Dear colleague,

The first retention estimate in this letter is **wrong**: it carries an early percentile of the failure times from the bake temperature to the use temperature with the activation energy of the median. The bake data suffice to expose the fault and to mend it.

## The model and its bake table

I represent your Cu/Al₂O₃ cells by a model population. A cell held at a constant absolute temperature $T$ loses its stored state after the time

$$t_f=\tau\,e^{\beta E},\qquad \beta=\frac{1}{kT},\tag{1}$$

where $k$ is Boltzmann's constant and $E$ is the barrier of that cell. My premises are these:

- The prefactor $\tau$ is common to all cells and independent of temperature.
- Each barrier is independent of time and temperature.
- Over the population, $E$ is Gaussian with mean $E_0$ and standard deviation $s_E>0$.
- Each bake starts with a fresh sample of the same population, and Eq. (1) holds with one failure criterion from the use temperature to the hottest bake.

I assume $\tau$ = 30 ns, $E_0$ = 1.1 eV and $s_E$ = 0.06 eV. Every result below belongs to this model and is no measured property of copper or alumina.

Let $\Phi$ be the standard normal distribution function. I write $t_z$ for the time by which the fraction $\Phi(-z)$ has failed, so that positive $z$ means early failure, and $t_m$ for the median, $z=0$. Suppose you must keep the failed fraction below 0.135 %, which is $z$ = 3, for 10 years at $T_u$ = 300 K, with a year of 365.25 days. Bakes of the model population, free of sampling noise, give this table.

| Bake temperature (K) | Median $t_m$ (h) | Tail $t_z$ (h) |
|---|---|---|
| 398 | 708 | 3.72 |
| 423 | 106 | 0.762 |
| 448 | 19.7 | 0.186 |
| 473 | 4.38 | 0.0529 |

## The wrong attempt

**Step 1.** The four values of $\ln t_m$ lie on a straight line against $\beta$. With the subscripts $c$ and $h$ for the coolest and hottest bakes, its slope is

$$E_m=\frac{\ln[t_m(T_c)/t_m(T_h)]}{\beta_c-\beta_h},\tag{2}$$

which comes to 1.10 eV.

**Step 2.** Between a bake at $T_b$ and use at $T_u$ the median lengthens by the factor

$$A=e^{E_m(\beta_u-\beta_b)}.$$

For $T_b$ = 473 K this factor is 5.74 × 10⁶.

**Step 3.** I multiply the tail time of that bake by the same factor, and mark the outcome with a tilde:

$$\tilde t_z(T_u)=A\,t_z(T_b).\qquad\textbf{(wrong)}\tag{3}$$

The wrong answer is a tail lifetime of 34.6 years, and the wrong verdict is that the cells meet the requirement.

## The symptom

The lifetime at $T_u$ is a property of the population, so it cannot depend on which oven supplied the starting point. Repeating Step 3 from each bake nevertheless gives four different answers. Beside them I list the logarithmic width, which you can take directly from the bake table:

$$\sigma(T)=\frac1z\ln\frac{t_m(T)}{t_z(T)}.\tag{4}$$

| Starting bake (K) | Wrong lifetime $\tilde t_z(T_u)$ (years) | $\sigma$ | $kT\sigma$ (meV) |
|---|---|---|---|
| 398 | 15.1 | 1.75 | 60 |
| 423 | 20.5 | 1.65 | 60 |
| 448 | 27.1 | 1.55 | 60 |
| 473 | 34.6 | 1.47 | 60 |

All four estimates pass the requirement, but they fall steadily as the starting bake approaches the use temperature. Along with this drift the width grows on cooling, while $kT\sigma$ stays constant.

You can also catch the fault inside the bake range. Used to go from 473 K to 398 K, the recipe predicts a tail time of 8.55 h, whereas the bake table has 3.72 h. It overshoots by a factor of 2.30 at a temperature for which you have data.

## The faulty line

Steps 1 and 2 are correct statements about the median. The fault is Eq. (3). Dividing the correct relation $t_m(T_u)=A\,t_m(T_b)$ by it gives

$$\frac{t_m(T_u)}{\tilde t_z(T_u)}=\frac{t_m(T_b)}{t_z(T_b)}.$$

By Eq. (4), Step 3 therefore asserts that $\sigma(T_u)=\sigma(T_b)$: it freezes the width at its value in the oven.

To see what this omits, define the apparent activation energy of a percentile as $E_z=d\ln t_z/d\beta$ at fixed $z$. Equation (4) reads $\ln t_z=\ln t_m-z\sigma$, so

$$E_z=E_m-z\,\frac{d\sigma}{d\beta}.\tag{5}$$

Step 3 drops the last term. That would be right for cells with one common barrier and a spread in $\ln\tau$ that is independent of temperature, because $\sigma$ would then be constant. In our table $\sigma$ is proportional to $\beta$, and the term must stay.

## The mended derivation

The logarithm of Eq. (1), $\ln(t_f/\tau)=\beta E$, is linear in the Gaussian variable $E$. It is therefore Gaussian too, with mean $\beta E_0$ and standard deviation $\beta s_E$, and the failure times are lognormal.

A cell has failed by the time $t$ if its barrier lies below $kT\ln(t/\tau)$. The failed fraction is thus

$$F(t,T)=\Phi\!\left(\frac{kT\ln(t/\tau)-E_0}{s_E}\right).\tag{6}$$

Setting $F=\Phi(-z)$ and solving for the time gives

$$t_z(T)=\tau\,e^{\beta(E_0-zs_E)}.\tag{7}$$

Each percentile has its own straight Arrhenius line, and Eqs. (4) and (7) yield

$$\boxed{\;\sigma=\frac{s_E}{kT},\qquad E_z=E_0-z\,s_E\;}\tag{8}$$

This agrees with Eq. (5), since $E_m=E_0$ and $d\sigma/d\beta=s_E$. It also identifies the constant $kT\sigma$ in the table as $s_E$.

The reason for the lower slope lies in the ordering of the cells. By Eq. (1) they fail in the order of their barriers at every temperature. The cell that marks the percentile $z$ has the barrier $E_0-zs_E$, and cooling lengthens its life according to that barrier.

The mended Step 3 is

$$t_z(T_u)=t_z(T_b)\,e^{(E_0-zs_E)(\beta_u-\beta_b)}.\tag{9}$$

You can obtain the required energy by applying Eq. (2) to the tail column in place of the median column, which gives 0.920 eV. With it, all four bakes lead to the same tail lifetime, **2.71 years** at 300 K. The model cells miss the requirement. At 10 years Eq. (6) gives a failed fraction of 0.739 %, which is 5.5 times the allowance.

The wrong tail line runs parallel to the median, so on cooling it climbs ever further above the true tail line, which passes through all four tail times of the bake table. The plot shows these three lines against $\beta$, with the tail at $z$ = 3 and Eq. (3) started from the 473 K bake. At 300 K the gap between the two tail lines has grown to a factor of 12.8, and your requirement of 10 years falls inside it.

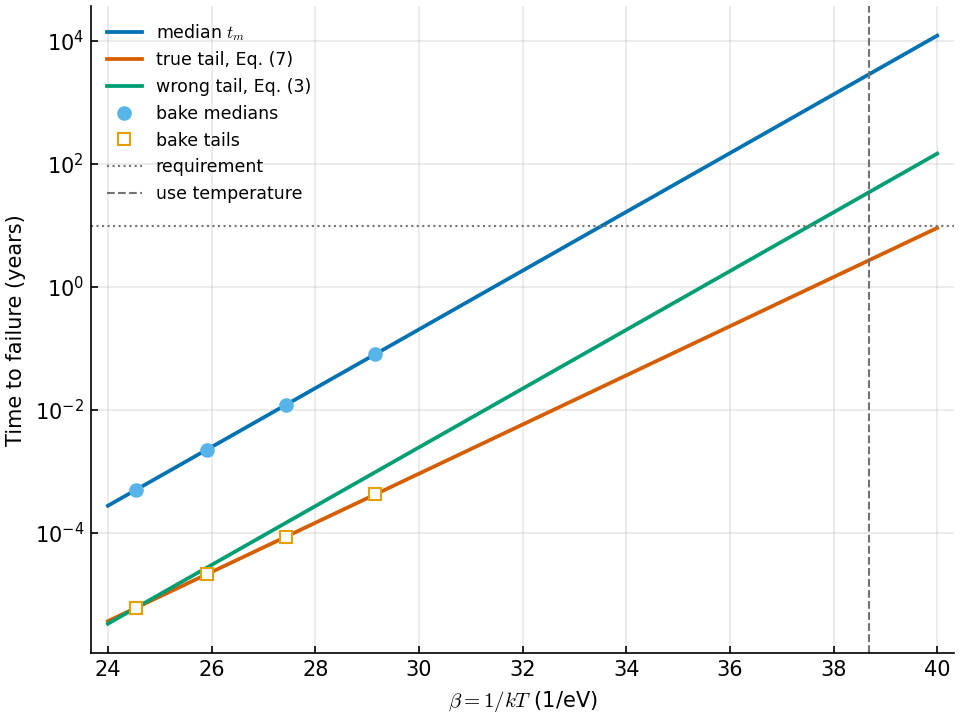

## The size of the error

Dividing Eq. (3) by Eq. (9) gives the factor by which the wrong attempt overstates the lifetime:

$$R=\frac{\tilde t_z(T_u)}{t_z(T_u)}=\exp\!\left[\frac{z\,s_E}{k}\left(\frac1{T_u}-\frac1{T_b}\right)\right].\tag{10}$$

It contains neither $\tau$ nor $E_0$. For $z>0$ and $T_u<T_b$ it exceeds one, so the error is on the optimistic side. At $z=0$ it equals one, so a check on the median cannot reveal it. For our percentile, $R$ is 5.55 from the 398 K bake and 12.8 from the 473 K bake.

The error can also be expressed as a failed fraction. Equations (3) and (7) give $kT_u\ln(\tilde t_z/\tau)=E_0-zs_ET_u/T_b$. Inserted in Eq. (6), this yields the fraction that has really failed at the wrongly promised lifetime:

$$F(\tilde t_z,T_u)=\Phi\!\left(-z\,\frac{T_u}{T_b}\right).\tag{11}$$

All three assumed parameters have cancelled, leaving the percentile and the ratio of the temperatures. For extrapolation from 473 K to 300 K, Eqs. (8), (10) and (11) give:

| $z$ | Promised failed fraction (%) | $E_z$ (eV) | Lifetime overstated by $R$ | Actual failed fraction at $\tilde t_z$ (%) |
|---|---|---|---|---|
| 1 | 15.9 | 1.04 | 2.34 | 26.3 |
| 2 | 2.28 | 0.98 | 5.46 | 10.2 |
| 3 | 0.135 | 0.92 | 12.8 | 2.85 |
| 4 | 0.00317 | 0.86 | 29.8 | 0.559 |

Each further standard deviation into the tail multiplies the lifetime error by 2.34. At your percentile the wrong attempt promises 34.6 years where the model gives 2.71, and by the promised date 21.1 times the allowed number of cells would have lost their state.